## Question

A silicon acoustic cavity at 5 GHz is coupled to two-level systems (TLSs) and warmed from 0.01 K to 1 K. Relative to $T=0$, their resonant response is stated to shift its frequency by

$$\frac{\delta f}{f}=C\left\{\operatorname{Re}\,\psi\!\left(\frac12+\frac{\hbar\omega}{2\pi i kT}\right)-\ln\frac{\hbar\omega}{2\pi kT}\right\},$$

where $\psi$ is the digamma function and $\omega=2\pi f$. What is the smallest model that gives this, and why should heating *raise* the frequency?

## Answer

One mechanical mode and a flat distribution of independent TLSs suffice. The one-TLS problem has a closed solution, and adding its weak-coupling shift over the distribution of TLS energies gives your formula, including the constant.

### One mode, one TLS

Let $u$ be the classical amplitude of a mode with mass $M$ and bare frequency $\omega$. The TLS has splitting $E=\hbar\Omega$ and the Hamiltonian

$$H=\frac E2\sigma_z+Du\,\sigma_x .$$

The coupling is purely off-diagonal. A term $u\sigma_z$, which would modulate the splitting and cause relaxation absorption, is left out. The Heisenberg equations are

$$\dot\sigma_x=-\Omega\sigma_y,\qquad \dot\sigma_y=\Omega\sigma_x-\frac{2Du}{\hbar}\sigma_z .$$

For a weak drive, replace $\sigma_z$ by its thermal mean $-t$, with $t=\tanh(E/2kT)$. The TLS then acts as a second oscillator:

$$\ddot\sigma_x=-\Omega^2\sigma_x-\frac{2D\Omega t}{\hbar}u,\qquad M\ddot u=-M\omega^2u-D\sigma_x .$$

A common frequency $\omega'$ must satisfy

$$(\omega'^2-\omega^2)(\omega'^2-\Omega^2)=\frac{2D^2\Omega t}{\hbar M}\equiv Kt,$$

$$\omega'^2=\frac{\omega^2+\Omega^2}{2}\mp\sqrt{\left(\frac{\Omega^2-\omega^2}{2}\right)^2+Kt}.$$

The upper sign belongs to the mechanical mode if $\Omega>\omega$, the lower sign if $\Omega<\omega$. To first order in $K$, with $\varepsilon=\hbar\omega$ and the coupling energy $\lambda=D^2/(M\omega^2)$,

$$\frac{\omega'-\omega}{\omega}=-\lambda\,\frac{E}{E^2-\varepsilon^2}\tanh\frac{E}{2kT}.$$

Subtracting the value at $T=0$, where $t=1$, leaves

$$\boxed{\left.\frac{\delta f}{f}\right|_{1}=\lambda\,\frac{E}{E^2-\varepsilon^2}\left[1-\tanh\frac{E}{2kT}\right]}$$

This gives the sign for each TLS. A cold TLS above the mode pushes the mode down. Heating equalises the TLS populations and removes the push, so the frequency rises. A TLS below the mode does the opposite.

For numbers, take an assumed coupling $\lambda/h$ of 10 Hz and two assumed TLS frequencies $E/h$, one at twice and one at half the cavity frequency. Each row considers one TLS alone.

| $E/h$ (GHz) | $\delta f$ at 0.1 K (Hz) | $\delta f$ at 1 K (Hz) |
|---|---:|---:|
| 10 | 0.109 | 5.10 |
| 2.5 | −3.09 | −6.27 |

As $T\to\infty$, each shift saturates at $\lambda E/(E^2-\varepsilon^2)$ times $f$. These two limits are equal and opposite, because $E/(E^2-\varepsilon^2)$ changes sign under $E\to\varepsilon^2/E$. One TLS therefore gives a shift that saturates, not a logarithm, and its sign depends on whether the TLS lies above or below the mode.

### From one TLS to the digamma function

Now let there be $\nu$ TLSs per unit energy, with $\nu$ constant from zero to far above both $kT$ and $\varepsilon$. Each has the same $\lambda$. Their linewidth is taken as large compared with the spacing of their frequencies, but small compared with $\omega$ and $kT/\hbar$. The sum of the real shifts then becomes a principal-value integral. To first order in $C=\nu\lambda$,

$$\frac{\delta f}{f}=C\,B,\qquad B=\mathrm{P}\!\!\int_0^\infty\!\frac{x}{x^2-a^2}\left[1-\tanh\frac x2\right]dx,$$

where $x=E/kT$ and $a=\hbar\omega/kT$.

To evaluate $B$, cut the integral at $X$ and split off $\tanh(x/2)/x$. Two elementary pieces are

$$\mathrm P\!\!\int_0^X\!\frac{x\,dx}{x^2-a^2}\to\ln\frac Xa,\qquad \int_0^X\!\frac{\tanh(x/2)}{x}dx\to\ln X-\ln\frac\pi2+\gamma .$$

Here $\gamma$ is Euler's constant. The second limit follows from integration by parts and $\int_0^\infty \tfrac12\ln x\,\operatorname{sech}^2(x/2)\,dx=\ln(\pi/2)-\gamma$.

For the remaining piece, use

$$\tanh\frac x2=\sum_{n=0}^\infty\frac{4x}{x^2+b_n^2},\qquad b_n=2\pi\left(n+\tfrac12\right).$$

Partial fractions turn each term into

$$\frac{4x}{x^2+b_n^2}\left[\frac{x}{x^2-a^2}-\frac1x\right]=\frac{4a^2}{a^2+b_n^2}\left[\frac1{x^2-a^2}-\frac1{x^2+b_n^2}\right].$$

The first fraction on the right has zero principal-value integral over $(0,\infty)$, and the second integrates to $\pi/(2b_n)$. With $y=a/2\pi$ and $m=n+\tfrac12$, the remaining piece is

$$-\sum_{n=0}^\infty\frac{y^2}{m(m^2+y^2)}=\psi\!\left(\tfrac12\right)-\operatorname{Re}\psi\!\left(\tfrac12-iy\right).$$

Combining the pieces gives

$$B=-\ln a+\ln\frac\pi2-\gamma-\psi\!\left(\tfrac12\right)+\operatorname{Re}\psi\!\left(\tfrac12-iy\right).$$

Since $\psi(\tfrac12)=-\gamma-2\ln2$, this becomes

$$\boxed{B=\operatorname{Re}\,\psi\!\left(\frac12-iy\right)-\ln y,\qquad y=\frac{\hbar\omega}{2\pi kT}}$$

Because $1/i=-i$, this is the bracket in your formula.

### Comparison at the cavity frequency

The temperature scale $\hbar\omega/k$ is 0.240 K. I assume 1000 TLSs per GHz, so the model has $C=\nu\lambda=$ 1.0 × 10⁻⁵. The two limits of $B$ are

$$B\to-\frac{\pi^2}{6}\left(\frac{kT}{\hbar\omega}\right)^2\quad(kT\ll\hbar\omega),$$

$$B\to\ln\frac{kT}{\hbar\omega}+\ln\frac\pi2-\gamma\quad(kT\gg\hbar\omega).$$

The first uses $\psi(\tfrac12+z)\simeq\ln z+1/(24z^2)$ at large $|z|$ with $z=-iy$. The second sets $y\to0$ inside $\psi$.

| $T$ (K) | $B$, full formula | $B$, high-temperature form | $\delta f$, full formula (kHz) |
|---:|---:|---:|---:|
| 0.01 | −0.00289 | −3.30 | −0.145 |
| 0.05 | −0.0920 | −1.69 | −4.60 |
| 0.1 | −0.206 | −1.00 | −10.3 |
| 0.3 | 0.226 | 0.0977 | 11.3 |
| 1 | 1.31 | 1.30 | 65.7 |

The frequency first falls, reaches a minimum at 0.106 K, and regains its zero-temperature value at 0.214 K. At 1 K, the high-temperature form differs from the full $B$ by 0.93 %.

A shallow dip comes first on warming, followed by a much larger rise that approaches a straight line on the logarithmic temperature axis. The curve is $\delta f$ from the full formula, with the cavity frequency fixed at 5 GHz and $C$ at 1.0 × 10⁻⁵.

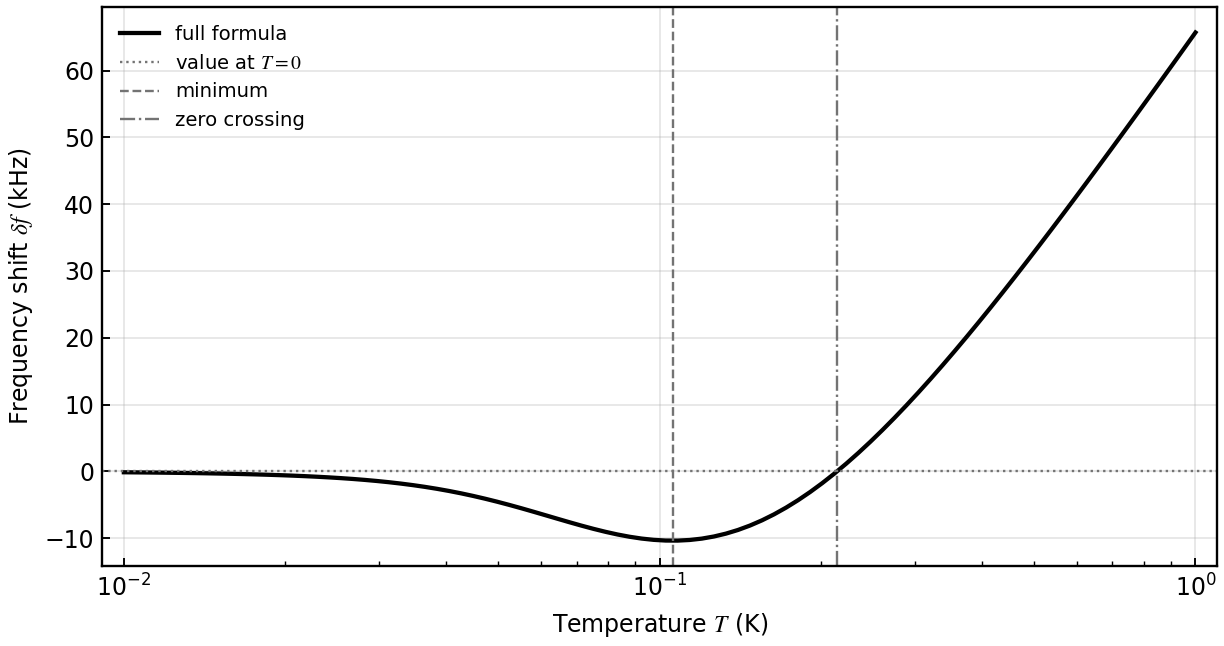

The one-TLS result explains this shape. Pair a TLS at $r\varepsilon$ with one at $\varepsilon/r$, where $r>1$. Their kernels cancel, but with constant $\nu$ an energy interval at the upper position holds $r^2$ times as many TLSs as its mirror image below.

- **At low temperature**, the lower partners are thermally excited first, so the frequency falls.
- **At high temperature**, the more numerous upper partners are excited too, so the frequency rises.
- **Far above the mode**, the kernel is $1/E$. Raising $T$ extends the range of excited TLSs in proportion to $T$, which gives $C\ln T$ instead of saturation.

In the logarithmic regime, each tenfold increase in temperature adds $C\ln10$ to $\delta f/f$, or 115 kHz in this model. This holds under the premises used above: constant $\nu$, thermal populations, weak coupling and no relaxation term.